\section{Noise limit of linear deconvolution and the Wiener filter}

In the linear least-squares recovery of a spectrum broadened by a known kernel, the transfer falls to one half at a cutoff wavenumber set by the kernel and the signal-to-noise ratio. This section derives the linear inverse with the least mean-square error, locates its cutoff, and applies both to the removal of the Ti 1s core-hole width from a model TiO$_2$ XANES spectrum.

\subsection{Premises and conventions}

The photon energy is sampled at $M$ points ($M$ odd) $E_j=E_0+j\Delta$ in a window of length $L=M\Delta$. Absorption is measured in units of the edge step and written as
\begin{equation}
\mu(E)=b(E)+y(E),\qquad y(E)=\int_{-\infty}^{\infty} g(E-E')\,s(E')\,dE' .
\end{equation}
Here $b>0$ is a known, already broadened reference curve, $s$ is the unknown fine structure before broadening, and $g$ is a real, even kernel of unit area. The premises are as follows.

\begin{enumerate}
\item The kernel does not depend on energy within the window. It is the convolution of a Lorentzian of full width at half maximum $\Gamma$ (core hole) with a Gaussian of standard deviation $\sigma$ (instrument).
\item The structure $s$ is periodic with period $L$ and contains only the wavenumbers $k_m=2\pi m/L$ with $|m|\le (M-1)/2$. Wavenumbers have the unit of inverse energy.
\item Over the ensemble of admitted spectra, $s$ has zero mean and is stationary. Every admitted spectrum satisfies $b_j+y_j\ge 0$.
\item The counts $C_j$ are independent Poisson variables, for given $s$, with mean $R\,t_j(b_j+y_j)$. The rate $R$ belongs to unit absorption, and the dwell time is chosen as $t_j=N b_j/R$. Thus $N$ is the expected number of counts at a point where $b_j=1$ and $y_j=0$.
\end{enumerate}

The data from which $s$ is estimated are
\begin{equation}
d_j=\frac{C_j}{R\,t_j}-b_j=y_j+n_j .
\end{equation}
Since a Poisson variable has a variance equal to its mean, the noise $n_j$ obeys, for given $s$,
\begin{equation}
\langle n_j\rangle_s=0,\qquad \langle n_j n_l\rangle_s=\delta_{jl}\,\frac{b_j+y_j}{R\,t_j}.
\end{equation}
Averaging over $s$ removes $y_j$, because $\langle s\rangle=0$ implies $\langle y_j\rangle=0$. With the chosen dwell times,
\begin{equation}
\langle n_jn_l\rangle=\frac{\delta_{jl}}{N}.
\end{equation}
The noise is therefore white. It is also uncorrelated with $s$, because its mean vanishes for each given $s$.

\subsection{From convolution to multiplication}

Define the unitary transform
\begin{equation}
S_m=\frac{1}{\sqrt M}\sum_j s_j\,e^{-ik_mE_j},\qquad
s(E)=\frac{1}{\sqrt M}\sum_m S_m\,e^{ik_mE},
\end{equation}
and likewise $D_m$ for the data and $Z_m$ for the noise. With
\begin{equation}
G(k)=\int_{-\infty}^{\infty}g(E)\,e^{-ikE}\,dE ,
\end{equation}
the convolution of $g$ with $e^{ikE}$ is $G(k)e^{ikE}$. Applied to each term of $s(E)$, this gives
\begin{equation}
D_m=G_mS_m+Z_m,\qquad G_m=G(k_m).
\end{equation}
Stationarity makes different signal coefficients uncorrelated, $\langle S_mS_l^*\rangle=P_s(k_m)\delta_{ml}$. The unitary transform of white noise is white, so $\langle Z_mZ_l^*\rangle=P_n\delta_{ml}$ with $P_n=1/N$. Finally, $\langle S_mZ_l^*\rangle=0$.

\subsection{The least-squares linear inverse}

Any linear estimate of $s$ from the data has the form $\hat S_m=\sum_l W_{ml}D_l$. Because the transform is unitary, the summed squared error over the energy points equals $\sum_m|S_m-\hat S_m|^2$. Put
\begin{equation}
Q_m=\langle|D_m|^2\rangle=|G_m|^2P_s+P_n .
\end{equation}
For $l\ne m$, $D_l$ is uncorrelated with both $S_m$ and $D_m$, hence
\begin{equation}
\langle|S_m-\hat S_m|^2\rangle=\langle|S_m-W_{mm}D_m|^2\rangle+\sum_{l\neq m}|W_{ml}|^2Q_l .
\end{equation}
The last sum is non-negative and vanishes when all off-diagonal elements are zero. One factor $W=W_{mm}$ per wavenumber remains. Dropping the index and inserting $D=GS+Z$,
\begin{align}
\langle|S-WD|^2\rangle&=P_s|1-WG|^2+P_n|W|^2\nonumber\\
&=Q|W|^2-2P_s\,\mathrm{Re}(WG)+P_s\nonumber\\
&=Q\left|W-\frac{G^*P_s}{Q}\right|^2+\frac{P_sP_n}{Q}.
\end{align}
The first term is non-negative, so the minimum is reached at
\begin{equation}
W(k)=\frac{G^*(k)}{|G(k)|^2+P_n/P_s(k)} .
\end{equation}
This is the Wiener filter. With the power signal-to-noise ratio $\rho=P_s/P_n$, the net transfer from true to estimated structure is
\begin{equation}
T(k)=W(k)G(k)=\frac{\rho|G|^2}{1+\rho|G|^2},
\end{equation}
and the remaining error is $P_sP_n/Q=P_s(1-T)$.

\subsection{The cutoff}

Let the signal power be flat, $P_s=A^2$, where $A$ is the root-mean-square value of $s_j$. Then
\begin{equation}
\rho=A^2N .
\end{equation}
Take $\rho>1$ and define the cutoff $k_c>0$ by $\rho|G(k_c)|^2=1$, which is the point where $T=1/2$. The plain inverse $1/G$ gives a second meaning to $k_c$: its error is $P_n/|G|^2$, whereas the estimate $\hat S=0$ has the error $P_s$. If $|G|$ falls with $|k|$, the plain inverse is worse than the zero estimate for all $|k|>k_c$.

The kernel transforms are needed next. For the Gaussian factor $g_G$, the relation $Eg_G=-\sigma^2g_G'$ and an integration by parts give $G_G'(k)=-\sigma^2kG_G(k)$. With $G_G(0)=1$ this yields $G_G=e^{-\sigma^2k^2/2}$. For the Lorentzian factor, the inverse transform
\begin{equation}
\frac1\pi\int_0^\infty e^{-\Gamma k/2}\cos(kE)\,dk=\frac{1}{\pi}\,\frac{\Gamma/2}{E^2+\Gamma^2/4}
\end{equation}
is the unit-area Lorentzian of full width $\Gamma$, so $G_L=e^{-\Gamma|k|/2}$. The convolution of the two has the product as its transform:
\begin{equation}
|G(k)|^2=e^{-\Phi(k)},\qquad \Phi(k)=\sigma^2k^2+\Gamma|k| .
\end{equation}
The cutoff condition is $\Phi(k_c)=\ln\rho$. The positive root of this quadratic equation, with its numerator rationalised, is
\begin{equation}
k_c=\frac{2\ln\rho}{\Gamma+\sqrt{\Gamma^2+4\sigma^2\ln\rho}} .
\end{equation}
Its two limiting kernels are
\begin{align}
\Gamma=0:&\qquad k_c=\frac{\sqrt{\ln\rho}}{\sigma}=\frac{\sqrt{2\ln q}}{\sigma},\qquad q=\sqrt\rho=A\sqrt N,\\
\sigma=0:&\qquad k_c=\frac{\ln\rho}{\Gamma}.
\end{align}
The factor 2 under the root belongs to the amplitude ratio $q$; it is absent when the power ratio $\rho$ is used. A purely Lorentzian core-hole kernel gives a logarithm without the square root. When both widths are present, differentiation of $\Phi(k_c)=\ln\rho$ gives
\begin{equation}
\frac{dk_c}{d\ln N}=\frac{1}{\Gamma+2\sigma^2k_c}
\end{equation}
at fixed $A$. The return on additional counts thus decreases as $k_c$ grows.

\subsection{From cutoff to resolution}

Let the true structure be a periodic, band-limited pulse of unit area, $L^{-1}\sum_me^{ik_mE}$. Averaged over the noise, the filter returns $L^{-1}\sum_mT(k_m)e^{ik_mE}$. For $L\to\infty$ at fixed $\Delta$ this becomes
\begin{equation}
p(E)=\frac1\pi\int_0^{K}T(k)\cos(kE)\,dk,\qquad K=\frac{\pi}{\Delta}.
\end{equation}
Since $T\ge0$, the peak is at $E=0$. The area of the response is $T(0)=\rho/(1+\rho)$. Define the equivalent width as area divided by peak height:
\begin{equation}
w=\frac{T(0)}{p(0)}=\frac{\pi\rho}{1+\rho}\left[\int_0^{K}\frac{dk}{1+e^{\Phi(k)}/\rho}\right]^{-1}.
\end{equation}
The same definition gives $w_0=1/g(0)$ for the unfiltered kernel. Completing the square in $g(0)=\pi^{-1}\int_0^\infty e^{-\Phi(k)/2}dk$ gives
\begin{equation}
\frac{1}{w_0}=\frac{1}{\sigma\sqrt{2\pi}}\exp\!\left(\frac{\Gamma^2}{8\sigma^2}\right)\mathrm{erfc}\!\left(\frac{\Gamma}{2\sqrt2\,\sigma}\right).
\end{equation}

To find how $w$ depends on the counts, first let $\Delta\to0$ at fixed $\rho$, so that $K\to\infty$, and substitute $k=k_cu$:
\begin{equation}
\frac{1}{k_c}\int_0^\infty T\,dk=\int_0^\infty\frac{du}{1+\exp[\Phi(k_cu)-\Phi(k_c)]} .
\end{equation}
As $\rho\to\infty$, the integrand tends to 1 for $u<1$ and to 0 for $u>1$. For $u>1$, $\Phi(k_cu)\ge u\,\Phi(k_c)$, so when $\rho\ge e$ the integrand is at most $e^{-(u-1)}$; for $u<1$ it is at most 1. Dominated convergence then makes the integral tend to 1. Since $T(0)\to1$ as well,
\begin{equation}
w\,k_c\to\pi\qquad(\rho\to\infty).
\end{equation}
For a Gaussian kernel, $w_0=\sqrt{2\pi}\,\sigma$, and the resolution gain follows the law
\begin{equation}
\frac{w_0}{w}\sim\sqrt{\frac{2\ln\rho}{\pi}}=\sqrt{\frac{2}{\pi}\,\ln(A^2N)} .
\end{equation}
It grows as the square root of the logarithm of the counts. For a Lorentzian kernel, $w_0=\pi\Gamma/2$, and the integral of $T$ is elementary:
\begin{equation}
\int_0^\infty\frac{dk}{1+e^{\Gamma k}/\rho}=\frac{\ln(1+\rho)}{\Gamma},\qquad
\frac{w_0}{w}=\frac{1+\rho}{2\rho}\ln(1+\rho).
\end{equation}
This gain grows as the logarithm itself.

\subsection{Illustration: Ti 1s core-hole width in TiO$_2$ XANES}

Consider a model Ti 1s XANES spectrum of TiO$_2$ with an assumed core-hole width $\Gamma=$ 0.9 eV, an assumed Gaussian instrument width $\sigma=$ 0.3 eV and an assumed structure amplitude $A=$ 0.1 of the edge step. The energy step is $\Delta=$ 0.1 eV. Before filtering, the equivalent width is $w_0=$ 1.83 eV. The formulas for $k_c$ and $w$ give, for three values of the counts per point:

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $\ln\rho$ & $k_c$ (eV$^{-1}$) & $w$ (eV) & $w_0/w$\\
\hline
10000 & 4.61 & 3.73 & 0.851 & 2.15\\
1000000 & 9.21 & 6.28 & 0.503 & 3.63\\
100000000 & 13.8 & 8.36 & 0.377 & 4.85\\
\hline
\end{tabular}
\end{center}

Each row has a hundred times the counts of the row above. The second hundredfold increase raises $k_c$ by less than the first, as the derivative of $k_c$ requires.

The filtered transfer $T(k)$ stays close to 1 at small wavenumbers and then falls through one half at $k_c$, whereas the unfiltered kernel transform $G(k)$ decays from the start. The figure shows both for $\Gamma=$ 0.9 eV and $\sigma=$ 0.3 eV, with $T(k)$ drawn for the three counts of the table at $A=$ 0.1. More counts move the fall of $T(k)$ to larger $k$, with a smaller shift at the second hundredfold increase.

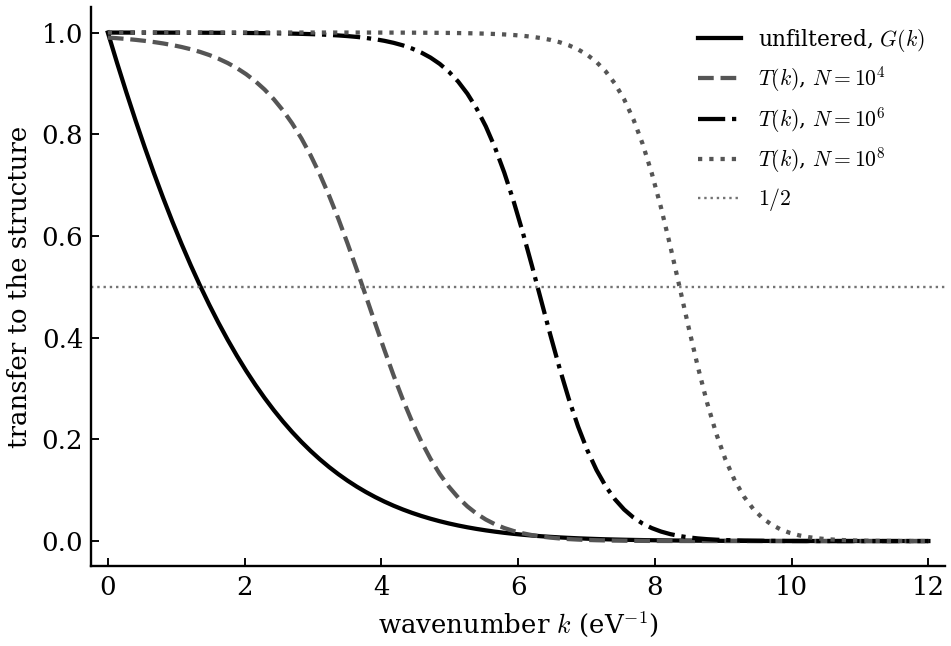

The cost of doubling the cutoff follows from $\rho=e^{\Phi(k_c)}$. At fixed $A$, the counts must be multiplied by
\begin{equation}
\frac{N'}{N}=e^{\Phi(2k_c)-\Phi(k_c)}=e^{3\sigma^2k_c^2+\Gamma k_c}.
\end{equation}
Starting from the middle row, this factor is $10^{x}$ with $x=$ 7.09. At fixed $A$, the number of counts that the Wiener filter needs for a cutoff $k_c$ thus grows as $e^{\Phi(k_c)}$.